# The second-order gradient expansion on 1s densities

For one or two electrons in a 1s orbital of exponent $\zeta$, the gradient terms of the exchange and correlation energies can be integrated in closed form, and both are proportional to $\zeta$. The exchange energy itself has this scaling, and the gradient term moves the local-density value toward it. The two-electron correlation energy is negative and bounded, whereas its gradient term is positive and outgrows the logarithmic local-density term. The gradient-corrected correlation energy therefore has the wrong sign once $\zeta$ exceeds a threshold.

## Premises

The electrons are nonrelativistic. Hartree atomic units are used, so lengths are in bohr and energies in hartree. $\hat T$ is the kinetic energy operator and $\hat V$ the electron repulsion. For two electrons $\hat V=1/u$ with $u=|\mathbf r_1-\mathbf r_2|$, and for one electron $\hat V=0$.

**P1. Densities.** The orbital and the density are

$$\varphi(r)=\left(\frac{\zeta^3}{\pi}\right)^{1/2}e^{-\zeta r},\qquad n(r)=N\varphi(r)^2,\qquad \zeta>0 .$$

For $N=1$ the state $\Phi$ is $\varphi$ with spin up. For $N=2$ it is $\varphi(r_1)\varphi(r_2)$ times the spin singlet. The exponent $\zeta$ is the effective charge, that is, the nuclear charge for which $\varphi$ is the hydrogenic ground state.

**P2. Quantities to be approximated.** The Kohn–Sham state is the state of least kinetic energy with density $n$; step 1 shows that it is $\Phi$. With the Hartree energy $U=\frac12\iint n(\mathbf r)n(\mathbf r')/|\mathbf r-\mathbf r'|\,d^3r\,d^3r'$, exchange and correlation are defined by

$$E_x=\langle\hat V\rangle_\Phi-U,\qquad E_c=\inf_{\Psi\to n}D[\Psi],\qquad D[\Psi]=\langle\hat T+\hat V\rangle_\Psi-\langle\hat T+\hat V\rangle_\Phi . \tag{1}$$

The infimum runs over normalised antisymmetric states of finite kinetic energy that have the density $n$.

**P3. Gradient expansion for exchange.** For a spin-unpolarised density the second-order gradient expansion approximation (GEA) is

$$E_x^{\rm GEA}[n]=-A_x\int n^{4/3}\,(1+\mu s^2)\,d^3r,\qquad s=\frac{|\nabla n|}{2k_Fn}, \tag{2}$$

with $k_F=(3\pi^2n)^{1/3}$, $A_x=\frac34(3/\pi)^{1/3}$ and $\mu=10/81$. Dropping the term in $\mu$ gives the local density approximation (LDA). Polarised densities are treated with the spin-scaling relation $E_x[n_\uparrow,n_\downarrow]=\frac12E_x[2n_\uparrow]+\frac12E_x[2n_\downarrow]$, whose right side contains the unpolarised functional.

**P4. Gradient expansion for correlation.** For a spin-unpolarised density,

$$E_c^{\rm GEA}[n]=\int n\,\big[\varepsilon_c(r_s)+\beta t^2\big]\,d^3r,\qquad t=\frac{|\nabla n|}{2k_sn}, \tag{3}$$

with $k_s^2=4k_F/\pi$ and $r_s=(3/4\pi n)^{1/3}$. The first term is $E_c^{\rm LDA}$. The second is the Ma–Brueckner gradient term, taken with a constant coefficient $\beta>0$. The correlation energy per electron of the uniform gas is modelled by

$$\varepsilon_c(r_s)=-\frac{c_0}{2}\ln\!\left(1+\frac{b}{r_s}+\frac{b}{r_s^2}\right),\qquad c_0=\frac{1-\ln2}{\pi^2},\qquad b\ge2 . \tag{4}$$

As $r_s\to0$ this takes the Gell-Mann–Brueckner form $c_0\ln r_s+\text{const}$. The numbers below use the assumed model parameters $\beta=$ 0.0667 and $b=$ 20. The formulas hold for any $\beta>0$ and $b\ge2$.

## Statement

**A. Density integrals.** For the densities of P1,

$$\int n^{4/3}d^3r=\frac{27}{64}\,\pi^{-1/3}N^{4/3}\zeta,\qquad \int\frac{|\nabla n|^2}{n^{4/3}}\,d^3r=\frac{27}{2}\,\pi^{1/3}N^{2/3}\zeta . \tag{5}$$

**B. Exchange.** For $N=1$ and $N=2$, with $q=(6/\pi^2)^{1/3}$,

$$E_x=-\frac5{16}N\zeta,\qquad E_x^{\rm GEA}=-(a_L+a_G)N\zeta,\qquad a_L=\frac{81}{256}\,q,\qquad a_G=\frac{5}{96}\,q^2 . \tag{6}$$

The local coefficient is $a_L=$ 0.2680 and the gradient coefficient is $a_G=$ 0.0374. Their sum is 0.3054, against $5/16=$ 0.3125.

**C. Approximate correlation.** For $N=2$,

$$E_c^{\rm GEA}=E_c^{\rm LDA}+\gamma\zeta,\qquad \gamma=\frac{27\beta}{16\,q},\qquad E_c^{\rm LDA}=-2c_0\ln\zeta+\text{const}+O(1/\zeta)\quad(\zeta\to\infty). \tag{7}$$

Hence $E_c^{\rm GEA}\to+\infty$ as $\zeta\to\infty$. With the assumed parameters $\gamma=$ 0.133, and $E_c^{\rm GEA}$ is positive for every $\zeta$ above $\zeta_0=$ 0.461.

**D. Bounds on the correlation energy.** For $N=2$ the correlation energy (1) is negative for every $\zeta>0$, and

$$-\frac{16}{9}\le E_c\le-\frac1{128}\qquad\text{for }\zeta>\frac18 . \tag{8}$$

The expansion (3) thus violates both the sign and the boundedness of $E_c$.

## Proof

### 1. The Kohn–Sham state

The state $\Phi$ is a ground state of $\hat H_0=\hat T-\zeta\sum_i1/r_i$, with energy $-N\zeta^2/2$. The potential term of $\hat H_0$ has the same expectation value in all states of density $n$. For each $\Psi\to n$, therefore,

$$\langle\hat T\rangle_\Psi-\langle\hat T\rangle_\Phi=\langle\hat H_0\rangle_\Psi-\langle\hat H_0\rangle_\Phi\ge0 . \tag{9}$$

So $\Phi$ has the least kinetic energy among these states, as P2 requires.

### 2. The density integrals

Put $x=2\zeta r$. Then $n=n_0e^{-x}$ with $n_0=N\zeta^3/\pi$, and after integration over angles

$$n\,d^3r=N\,p(x)\,dx,\qquad p(x)=\tfrac12x^2e^{-x}.$$

Angle brackets without a subscript denote the average with the normalised weight $p$. The integral $\int_0^\infty x^me^{-ax}dx=m!/a^{m+1}$ gives

$$\langle e^{-kx}\rangle=\frac1{(1+k)^3}\quad(k>-1),\qquad\langle x\rangle=3,\qquad\langle x^{-1}\rangle=\langle x^{-2}\rangle=\frac12 . \tag{10}$$

In particular $\langle1/r\rangle=\zeta$ and $\langle1/r^2\rangle=2\zeta^2$.

The first integral in (5) is $N$ times the average of $n^{1/3}$. With $k=1/3$,

$$\int n^{4/3}d^3r=Nn_0^{1/3}\langle e^{-x/3}\rangle=N\left(\frac N\pi\right)^{1/3}\zeta\left(\frac34\right)^3 .$$

For the second, the exponential form gives $|\nabla n|=2\zeta n$, so the integrand is $4\zeta^2n^{2/3}$. With $k=-1/3$,

$$\int\frac{|\nabla n|^2}{n^{4/3}}\,d^3r=4\zeta^2Nn_0^{-1/3}\langle e^{x/3}\rangle=4N\left(\frac\pi N\right)^{1/3}\zeta\left(\frac32\right)^3 .$$

Collecting the factors proves A.

### 3. Coulomb integrals and the exchange energy

Let two points be drawn independently from the distribution $\varphi^2$. The probability density of their separation vector $\mathbf u$ is

$$\int\varphi^2(\mathbf r)\,\varphi^2(\mathbf r+\mathbf u)\,d^3r=\frac{\zeta^6}{\pi^2}\int e^{-2\zeta(r_a+r_b)}d^3r,$$

where $r_a$ and $r_b$ are the distances from two centres a distance $u$ apart. Introduce the spheroidal coordinates $\xi=(r_a+r_b)/u$ and $\eta=(r_a-r_b)/u$. The volume element, integrated over the azimuth, is $\frac{\pi}{4}u^3(\xi^2-\eta^2)\,d\xi\,d\eta$. With $\rho=2\zeta u$,

$$\int_1^\infty d\xi\int_{-1}^1d\eta\,(\xi^2-\eta^2)\,e^{-\rho\xi}=\frac4{\rho^3}\left(1+\rho+\frac{\rho^2}3\right)e^{-\rho}.$$

The probability density of $\mathbf u$ is therefore $(\zeta^3/8\pi)(1+\rho+\rho^2/3)e^{-\rho}$. Multiplying by $4\pi u^2du$ gives the distribution of $\rho$,

$$P(\rho)\,d\rho=\frac{\rho^2}{16}\left(1+\rho+\frac{\rho^2}3\right)e^{-\rho}\,d\rho .$$

Since $1/u=2\zeta/\rho$, the means of $1/u$ and $1/u^2$ are

$$J=\frac{2\zeta}{16}\,(1+2+2)=\frac58\,\zeta,\qquad K=\frac{4\zeta^2}{16}\left(1+1+\frac23\right)=\frac23\,\zeta^2 . \tag{11}$$

The Hartree energy is $U=N^2J/2$. For one electron $\langle\hat V\rangle_\Phi=0$, so $E_x=-J/2$. For two electrons $\langle\hat V\rangle_\Phi=J$, so $E_x=J-2J=-J$. Both cases read $E_x=-NJ/2=-5N\zeta/16$.

### 4. Exchange in the gradient expansion

Inserting $k_F$ into $s$ turns (2) into

$$E_x^{\rm GEA}[n]=-A_x\int n^{4/3}d^3r-C_x\int\frac{|\nabla n|^2}{n^{4/3}}\,d^3r,\qquad C_x=\frac{\mu A_x}{4(3\pi^2)^{2/3}}=\frac{3^{2/3}\mu}{16\,\pi^{5/3}} .$$

Each occupied spin channel has the density $\varphi^2$. By spin scaling it contributes half of the unpolarised functional evaluated at $2\varphi^2$, and an empty channel contributes nothing. The exchange energy per electron is thus the same for $N=1$ and $N=2$, and it equals half of the expression above with the integrals (5) taken at $N=2$:

$$a_L=\frac12\,A_x\,\frac{27}{64}\,\pi^{-1/3}\,2^{4/3}=\frac{81}{256}\left(\frac6{\pi^2}\right)^{1/3},$$

$$a_G=\frac12\,C_x\,\frac{27}{2}\,\pi^{1/3}\,2^{2/3}=\frac{27}{64}\,\mu\left(\frac6{\pi^2}\right)^{2/3}.$$

With $\mu=10/81$ the last prefactor is $5/96$, which proves B.

All three energies $E_x$, $E_x^{\rm LDA}$ and $E_x^{\rm GEA}$ are proportional to $N\zeta$, so the relative errors depend on neither $N$ nor $\zeta$. The LDA underestimates $|E_x|$ by 14.2 per cent and the GEA by 2.27 per cent.

### 5. The gradient term of correlation

From the definitions of $t$ and $k_s$,

$$\beta\,n\,t^2=\frac{\pi\beta\,|\nabla n|^2}{16\,k_Fn}=C_c\,\frac{|\nabla n|^2}{n^{4/3}},\qquad C_c=\frac\beta{16}\left(\frac\pi3\right)^{1/3}.$$

The same integral appears as in exchange, now with a positive coefficient. For $N=2$, equation (5) gives

$$\beta\int n\,t^2\,d^3r=\frac{27}{32}\,\beta\left(\frac{4\pi^2}3\right)^{1/3}\zeta=\frac{27\beta}{16\,q}\,\zeta=\gamma\zeta ,$$

where $(4\pi^2/3)^{1/3}=2/q$ was used.

The linear growth can be traced to the expansion variable. For $N=2$ the local Fermi wave number is $k_F=(6\pi)^{1/3}\zeta e^{-x/3}$, so

$$s=\frac{\zeta}{k_F}=\frac{e^{x/3}}{(6\pi)^{1/3}},\qquad t^2=\frac{\pi\zeta^2}{4k_F}=\frac{\pi\zeta}{4}\,s . \tag{12}$$

At fixed $x$, compressing the density leaves $s$ unchanged and increases $t^2$ in proportion to $\zeta$. The high-density limit of this family is therefore a limit of large $t$ at every point.

### 6. The local term of correlation

For $N=2$ define

$$y=\frac1{r_s}=\kappa\zeta e^{-x/3},\qquad\kappa=\frac2{3^{1/3}},\qquad h(y)=\ln(1+by+by^2).$$

Equations (3) and (4) then give

$$E_c^{\rm LDA}=2\langle\varepsilon_c\rangle=-c_0\int_0^\infty p(x)\,h\!\left(\kappa\zeta e^{-x/3}\right)dx . \tag{13}$$

To find the behaviour at large $\zeta$, split the logarithm as

$$h(y)=\ln b+2\ln y+\ln\!\left(1+\frac1y+\frac1{by^2}\right).$$

By (10), $\langle\ln y\rangle=\ln(\kappa\zeta)-1$. Calling the average of the last term $R(\zeta)$, one has

$$E_c^{\rm LDA}=-2c_0\ln\zeta-c_0\big[\ln(b\kappa^2)-2\big]-c_0R(\zeta). \tag{14}$$

The inequality $0<\ln(1+v)<v$ for $v>0$, together with (10) at $k=-1/3$ and $k=-2/3$, bounds the remainder:

$$0<R(\zeta)<\frac{27}{8\kappa\zeta}+\frac{27}{b\kappa^2\zeta^2}.$$

This establishes (7). Because $\gamma>0$ and $(\ln\zeta)/\zeta\to0$, the sum $E_c^{\rm LDA}+\gamma\zeta$ tends to $+\infty$.

A closed-form bound valid at every $\zeta$ follows from Jensen's inequality. The logarithm is concave, so $\langle h\rangle\le\ln(1+b\langle y\rangle+b\langle y^2\rangle)$. Using (10) at $k=1/3$ and $k=2/3$,

$$E_c^{\rm GEA}\ge\gamma\zeta-c_0\ln\!\left(1+\frac{27}{64}\,b\kappa\zeta+\frac{27}{125}\,b\kappa^2\zeta^2\right). \tag{15}$$

### 7. The change of sign

Differentiating $h$ twice gives

$$h''(y)=-\frac{b\,(b-2)+2b^2y\,(1+y)}{(1+by+by^2)^2},$$

which is negative for $b\ge2$ and $y>0$. Since $y$ is proportional to $\zeta$, the average $\langle h\rangle$ is strictly concave in $\zeta$, and $E_c^{\rm GEA}=\gamma\zeta-c_0\langle h\rangle$ is strictly convex.

Concavity with $h(0)=0$ and $h'(0)=b$ implies $0<h(y)<by$. Hence $E_c^{\rm GEA}\to0$ as $\zeta\to0$, and by dominated convergence its initial slope is

$$\lim_{\zeta\to0}\frac{E_c^{\rm GEA}}{\zeta}=\gamma-\frac{27}{64}\,c_0\,b\,\kappa .$$

If this slope is not negative, strict convexity makes $E_c^{\rm GEA}$ positive for all $\zeta>0$. If it is negative, the function first falls below zero and then rises to $+\infty$. By convexity it then has a single positive zero $\zeta_0$ and is positive beyond it.

With the assumed parameters the slope is −0.231, so the second case applies. Solving $E_c^{\rm LDA}+\gamma\zeta=0$ numerically with (13) gives $\zeta_0=$ 0.461. This completes C.

The exponent $\zeta$ is varied in the figure, which shows $E_c^{\rm GEA}$, its local term $E_c^{\rm LDA}$, its gradient term $\gamma\zeta$ and its lower bound (15) for $N=2$, $\beta=$ 0.0667 and $b=$ 20. The negative local term dominates at small $\zeta$, but the linear gradient term outweighs it beyond the vertical line at $\zeta_0$, where $E_c^{\rm GEA}$ turns positive. The horizontal line is the upper bound $-1/128$ of (8), which the correlation energy $E_c$ cannot exceed for $\zeta>1/8$.

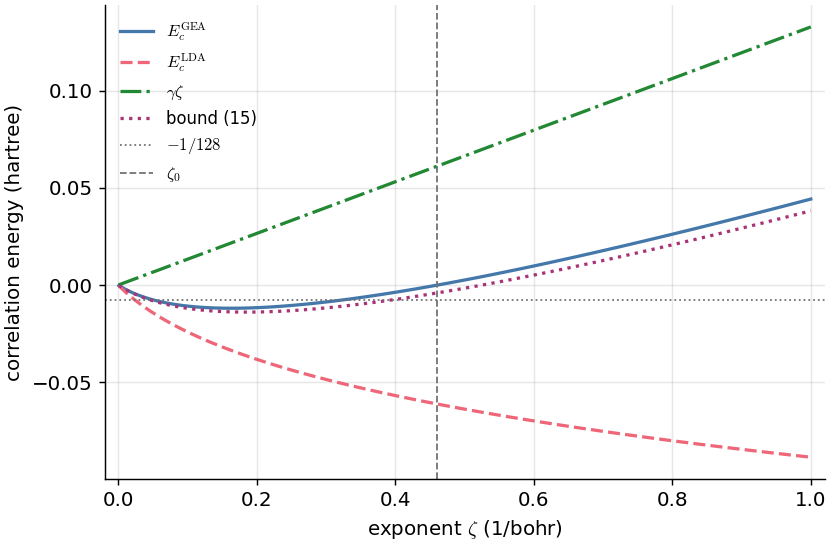

### 8. The correlation energy is negative

The choice $\Psi=\Phi$ in (1) shows that $E_c\le0$. A strict bound needs a correlated state with the same density. Let $\theta$ be the angle between $\mathbf r_1$ and $\mathbf r_2$, put $\tau=\cos\theta$, and take

$$\Psi_\lambda=\Phi\,f,\qquad f=\sqrt{1-\lambda\tau},\qquad0<\lambda<1 .$$

The factor $f$ is symmetric in the two electrons, so $\Psi_\lambda$ is antisymmetric. In the state $\Phi$ the variables $r_1$, $r_2$ and $\tau$ are independent, and $\tau$ is uniform on $[-1,1]$. The average of $f^2$ over the direction of either electron is 1. Therefore $\Psi_\lambda$ is normalised and has the density $n$.

**Repulsion.** The repulsion changes by $-\lambda\langle\tau/u\rangle_\Phi$. In the Legendre expansion $1/u=\sum_l(r_<^l/r_>^{l+1})P_l(\tau)$, where $r_<$ and $r_>$ are the smaller and larger radius, the average of $\tau P_l(\tau)$ is $1/3$ for $l=1$ and zero otherwise. The two orderings of the radii contribute equally, so

$$\left\langle\frac\tau u\right\rangle_\Phi=\frac{4\zeta}{3}\int_0^\infty dx_2\,p(x_2)\,x_2\int_{x_2}^\infty dx_1\,\frac{p(x_1)}{x_1^2}=\frac\zeta3\int_0^\infty x_2^3\,e^{-2x_2}dx_2=\frac\zeta8 .$$

**Kinetic energy.** The gradient $\nabla_i\Phi$ is radial and $\nabla_if$ is tangential, so the cross term in $|\nabla_i\Psi_\lambda|^2$ vanishes:

$$|\nabla_i\Psi_\lambda|^2=f^2\,|\nabla_i\Phi|^2+\frac{|\Phi|^2}{r_i^2}\,\frac{\lambda^2(1-\tau^2)}{4(1-\lambda\tau)} .$$

The first term reproduces the kinetic energy of $\Phi$. The second, multiplied by $\frac12$, summed over both electrons and averaged with $\langle1/r^2\rangle=2\zeta^2$, adds $\frac12\lambda^2\zeta^2A(\lambda)$, where

$$A(\lambda)=\frac12\int_{-1}^1\frac{1-\tau^2}{1-\lambda\tau}\,d\tau=\frac12\int_{-1}^1\frac{1-\tau^2}{1-\lambda^2\tau^2}\,d\tau\le1 .$$

The second form keeps the even part of the integrand, and that part does not exceed 1.

**Sum.** Adding the two changes,

$$E_c\le D[\Psi_\lambda]\le\frac12(\lambda\zeta)^2-\frac18\,\lambda\zeta . \tag{16}$$

The right side is negative for $0<\lambda\zeta<1/4$, which can be arranged at any $\zeta$. Hence $E_c<0$. For $\zeta>1/8$ the minimising value $\lambda=1/(8\zeta)$ is below 1, and it gives $E_c\le-1/128$.

### 9. The correlation energy is bounded below

Equation (9) and $\hat V\ge0$ give $D[\Psi]\ge-J$ for each $\Psi\to n$, so

$$E_c\ge-\frac58\,\zeta . \tag{17}$$

For large $\zeta$ a better bound comes from the gap of $\hat H_0$. Its two-electron ground state $\Phi$ is nondegenerate, with energy $-\zeta^2$. The rest of its spectrum begins at $-\zeta^2/2-\zeta^2/8$, where one electron is in the second shell. The gap is $\Delta=3\zeta^2/8$.

Write $\Psi=c\,\Phi+\chi$ with $\chi$ orthogonal to $\Phi$, and let $w=\|\chi\|$, so that $|c|^2=1-w^2$. By (9) the kinetic energy of $\Psi$ exceeds that of $\Phi$ by at least $\Delta w^2$. The repulsion is

$$\langle\hat V\rangle_\Psi=(1-w^2)\,J+2\,\mathrm{Re}\big[c^*\langle\Phi|\hat V|\chi\rangle\big]+\langle\chi|\hat V|\chi\rangle .$$

The last term is not negative. In the middle term, orthogonality allows $\hat V$ to be replaced by $\hat V-J$. The Cauchy–Schwarz inequality then gives $|\langle\Phi|\hat V|\chi\rangle|\le\sigma w$, where by (11)

$$\sigma^2=\|(\hat V-J)\Phi\|^2=K-J^2=\frac{53}{192}\,\zeta^2 .$$

With $|c|\le1$ these estimates combine to

$$D[\Psi]\ge(\Delta-J)\,w^2-2\sigma w .$$

For $\zeta>5/3$ the coefficient $\Delta-J=\zeta(3\zeta-5)/8$ is positive. The minimum of the quadratic over $w$ then yields

$$E_c\ge-\frac{\sigma^2}{\Delta-J}=-\frac{53\,\zeta}{24\,(3\zeta-5)} . \tag{18}$$

The bound (17) falls with increasing $\zeta$, and the bound (18) rises. They meet at $\zeta=128/45$, where both equal $-16/9$. Using (17) below this point and (18) above it gives $E_c\ge-16/9$ for all $\zeta$, which completes D.

Comparison of (7) and (8) shows that neither approximation stays within the bounds as $\zeta\to\infty$. The LDA passes below the lower bound logarithmically. The GEA passes above the upper bound and diverges linearly.

## Numerical illustration: H⁻ with effective charge 11/16

For two electrons bound to a nucleus of charge $Z$, the state $\Phi$ has kinetic energy $\zeta^2$, nuclear attraction $-2Z\zeta$ and repulsion $5\zeta/8$. The derivative of their sum is $2\zeta-2Z+5/8$, so the energy is least at $\zeta=Z-5/16$. For H⁻, with $Z=$ 1, this gives $\zeta=11/16$. The following values belong to this trial density and to the assumed $\beta$ and $b$.

At the nucleus the density is 0.207 bohr⁻³ and $r_s=$ 1.05. By (12) the reduced gradients there are $s=$ 0.376 and $t=$ 0.450, and both increase outward.

| Quantity | Equation | Exchange (hartree) | Correlation (hartree) |
|---|---|---|---|
| Local term | (6), (13) | -0.3686 | -0.0746 |
| Gradient term | (6), (7) | -0.0514 | +0.0913 |
| GEA, their sum | (2), (3) | -0.4199 | +0.0167 |
| Value defined by (1) | (6), (8), (17) | -0.4297 | between -0.4297 and -0.0078 |

In exchange, the gradient term reduces the error from 0.0611 to 0.0097 hartree. In correlation, the gradient term is 1.22 times the magnitude of the local term and reverses the sign, leaving $E_c^{\rm GEA}=$ +0.45 eV. The sign also follows without quadrature, since the closed-form bound (15) gives $E_c^{\rm GEA}\ge$ 0.0117 hartree.

By (8), the GEA correlation energy lies at least 0.0245 hartree above $E_c$. The exchange error has the same sign, so the two errors add, and the GEA exchange–correlation energy is too high by at least 0.0343 hartree. Finally, $11/16$ exceeds $\zeta_0$, and $\zeta=Z-5/16$ increases with $Z$. The model therefore assigns a positive correlation energy to the optimised $1s^2$ density of every two-electron ion with $Z\ge1$.